Strain coefficient of the nanotube band gap

Result

A semiconducting (n,m) tube with n > m ≥ 0 has n − m = 3p + s, where p is an integer and s = +1 or −1. Thus s = +1 when (n − m) mod 3 = 1, and s = −1 when (n − m) mod 3 = 2. For a small axial strain ε, positive in tension, the gap E_g changes as

dE_g/dε = 3 s γ₀ (1 + ν) cos 3θ + O(γ₀/√N), N = n² + nm + m².

Here γ₀ > 0 is the hopping of the unstrained lattice, ν the Poisson ratio and θ the chiral angle, zero for a zigzag tube. For n > m ≥ 0, θ lies between 0 and π/6, so cos 3θ is positive and s sets the sign of the leading term.

Common model

Each carbon atom carries one π orbital with hopping to its three nearest neighbours. The tube is a rolled flat sheet, without curvature corrections to the hopping. The strain is homogeneous, without twist and without a relative shift of the two sublattices. The circumference changes by the relative amount −νε. A bond of length b has hopping γ₀(b₀/b)², where b₀ is its unstrained length.

The lattice vectors a₁ and a₂ have length √3 b₀ and enclose the angle π/3. The circumference vector is C = n a₁ + m a₂, with |C| = √3 b₀ √N, and θ is the angle from a₁ to C:

cos θ = (2n + m)/(2√N), sin θ = √3 m/(2√N).

From an A atom the bonds are d₀ = −(a₁ + a₂)/3, d₁ = d₀ + a₁ and d₂ = d₀ + a₂. With α = k·a₁ and β = k·a₂, and with the phase of bond 0 absorbed in the B orbitals, the Hamiltonian has off-diagonal elements −f and −f*, where

f = t₀ + t₁ e^(iα) + t₂ e^(iβ).

The energies are ±|f|. Periodicity around the tube requires nα + mβ = 2πq with integer q. A homogeneous strain keeps n and m, so this condition is unchanged in terms of α and β. Strain enters through the three hoppings t_j alone.

Without strain, f vanishes at α = 2π/3, β = −2π/3. There nα + mβ = 2πp + 2πs/3, so the nearest allowed line is q = p. The zero at the opposite wave vector gives the same energies by time reversal.

Route 1: expectation value in the band-edge state

Step 1, the edge state. Set α = 2π/3 + x and β = −2π/3 + y. On the line q = p,

nx + my = −2πs/3.

With ω = e^(2πi/3), expansion to first order in x and y gives

f = iγ₀(ωx + ω*y), |f|² = γ₀²(x² − xy + y²).

Minimising |f|² on the line with a Lagrange multiplier λ gives 2x − y = λn and 2y − x = λm. The constraint fixes λ = −πs/N, hence

x = −πs(2n + m)/(3N), y = −πs(n + 2m)/(3N).

Inserting these values yields

f = [πγ₀/(√3 √N)] u, u = s e^(i(θ + π/3)).

The unstrained gap is therefore E_g = 2πγ₀/(√3 √N) to leading order in 1/√N.

Step 2, the derivative of the energy. The conduction-edge state has amplitudes (1, −u*)/√2 on A and B. The Hellmann–Feynman theorem gives

d|f|/dε = Re(u* ∂f/∂ε),

with α and β held fixed. The motion of the minimum along the line adds nothing at first order, because the energy is stationary there. The valence edge moves by the opposite amount, so dE_g/dε is twice this value.

Step 3, the bond strains. Bond j makes the angle χ_j = 7π/6 + 2πj/3 − θ with C. Its relative elongation is

ε_j = ε(sin²χ_j − ν cos²χ_j)
    = ε[(1 − ν)/2 + ((1 + ν)/2) cos(2θ + 2π(j + 1)/3)].

The inverse-square law gives dt_j/dε = −2γ₀ ε_j/ε at zero strain.

Step 4, the sum. Since x and y are of order 1/√N, the bond phases at the edge are 2πj/3 to leading order. Therefore

dE_g/dε = −4γ₀s Σ_j (ε_j/ε) cos(θ + π/3 − 2πj/3).

The uniform part (1 − ν)/2 drops out because the three cosines add to zero. In the remaining part, each product of cosines equals

½[−cos 3θ + cos(θ + π/3 + 4πj/3)].

The second term sums to zero over the three bonds, and the first gives −(3/2) cos 3θ. Hence

dE_g/dε = −4γ₀s · ((1 + ν)/2) · (−(3/2) cos 3θ) = 3sγ₀(1 + ν) cos 3θ.

Route 2: displacement of the cone tip

Step 1, the tip under strain. The gap is now found from the distance between the allowed line and the point where f = 0. At that point t₀, t₁e^(iα) and t₂e^(iβ) form a closed triangle, so the law of cosines gives

cos α = (t₂² − t₀² − t₁²)/(2t₀t₁),
cos β = (t₁² − t₀² − t₂²)/(2t₀t₂).

Write t_j = γ₀(1 + η_j) and let the tip move to α = 2π/3 + X, β = −2π/3 + Y. To first order in η_j,

X = (η₀ + η₁ − 2η₂)/√3, Y = (2η₁ − η₀ − η₂)/√3.

Step 2, the hoppings from the indices. Let c_j be the cosine of the angle between d_j and C. Scalar products of the lattice vectors give

c₀² = 3(n + m)²/(4N), c₁² = 3n²/(4N), c₂² = 3m²/(4N).

The relative bond elongation is ε[1 − (1 + ν)c_j²], so η_j = −2ε + 2(1 + ν)ε c_j². The common term −2ε cancels in X and Y, which leaves

X = [√3(1 + ν)ε/(2N)] (2n² + 2mn − m²),
Y = [√3(1 + ν)ε/(2N)] (n² − 2mn − 2m²).

Step 3, the circumferential phase. The tip's phase nα + mβ changes by

nX + mY = [√3(1 + ν)ε/(2N)] (2n + m)(n − m)(n + 2m).

The identity cos 3θ = 4cos³θ − 3cos θ, with cos θ in terms of n and m, gives

cos 3θ = (2n + m)(n − m)(n + 2m)/(2N^(3/2)).

Hence nX + mY = √3 √N (1 + ν)ε cos 3θ.

Step 4, from phase to gap. Let κ be the wave vector measured from the tip, referred to the undeformed lattice. Near the tip |f| = (3/2)γ₀b₀|κ|. If the tip's phase exceeds that of the allowed line by Δ, the shortest distance to the line is |Δ|/|C|. Thus

E_g = 3γ₀b₀|Δ|/|C| = √3 γ₀|Δ|/√N,
Δ = 2πs/3 + √3 √N (1 + ν)ε cos 3θ.

For small ε, Δ keeps the sign s. Differentiation gives

dE_g/dε = s(√3γ₀/√N) · √3 √N (1 + ν) cos 3θ = 3sγ₀(1 + ν) cos 3θ.

Example: a (12,4) tube on a cooling substrate

Here n − m = 8 = 3·3 − 1, so s = −1: tension narrows the gap and compression widens it. The indices give N = 208 and θ = 13.9°.

Take a model with assumed γ₀ = 2.7 eV and assumed ν = 0.2. The substrate's thermal contraction coefficient exceeds that of the free tube by an assumed 5 × 10⁻⁵ K⁻¹. The tube follows the substrate along its axis, stays straight and is free to change its circumference. The hopping depends on temperature through the bond lengths alone, and the strain is counted from the free tube at the same temperature.

Cooling by 60 K then gives

ε = −0.300 %,
dE_g/dε = −7.26 eV per unit strain, or −72.6 meV per percent,
change of E_g = +21.8 meV.

The leading-order gap without strain is 0.679 eV. The neighbouring line q = p + s has the phase difference Δ − 2πs. It becomes equally close when the gap has grown by half its initial value. The calculated change is below that limit, so the line q = p still sets the gap.

Minimising |f| on this line with the full inverse-square hoppings, without expanding in x, y or ε, retains the terms of order γ₀/√N. This gives a slope of −7.20 eV at zero strain and a gap change of 21.7 meV for the cooled tube. With both indices multiplied by 100, θ and s stay the same and the slope becomes −7.26 eV. It agrees with the leading-order formula within half a percent.

The leading-order gap on the line q = p is compared with the full minimisation on that line and with the leading-order gap on the neighbouring line q = p + s, as functions of strain for the (12,4) tube with γ₀ = 2.7 eV and ν = 0.2. The two results for q = p stay close together over the plotted range. At leading order the neighbouring line takes over only under compression beyond ε = −4.68 %, far from the strain of the cooled tube.

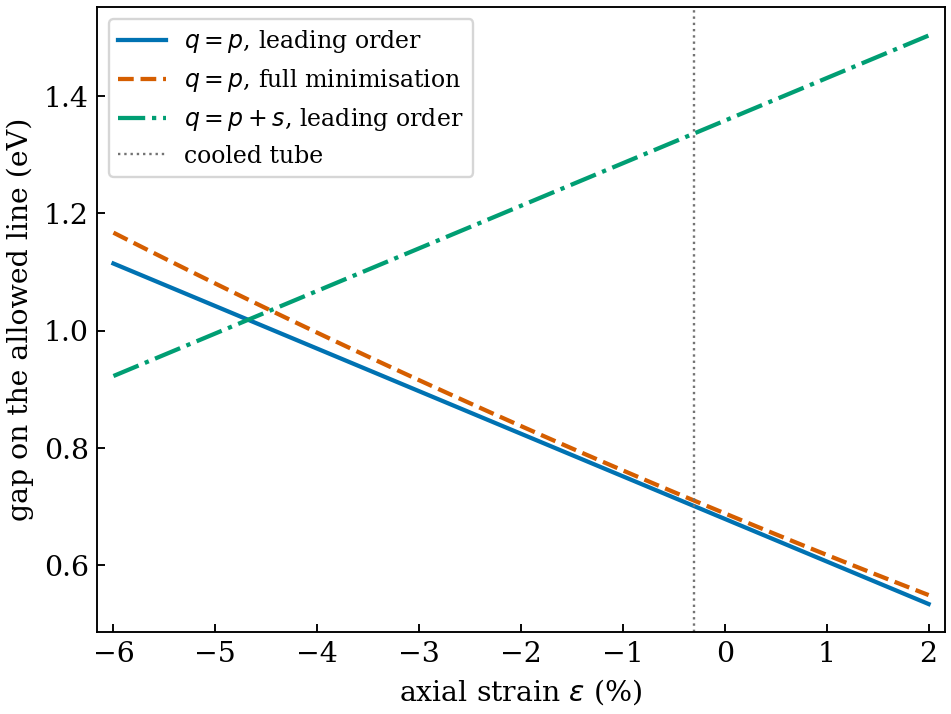

What each route assumes

Both routes use the common model: nearest-neighbour π hopping, a flat rolled sheet, homogeneous strain without twist or sublattice shift, and the inverse-square law. Both keep the leading order in 1/√N. The leading term dominates when cos 3θ is large compared with 1/√N.

Route 1 assumes that the band edge is a stationary point along the tube axis and that strain conserves the wave-vector labels, so that one edge state suffices. It replaces the bond phases at the edge by those at the cone tip. It needs neither the displaced tip nor the slope of the cone.

Route 2 assumes a linear cone around the displaced tip and the same nearest allowed line before and after straining. It drops the change of the cone's slope with strain, which multiplies an initial gap of order γ₀/√N. It needs no wave function.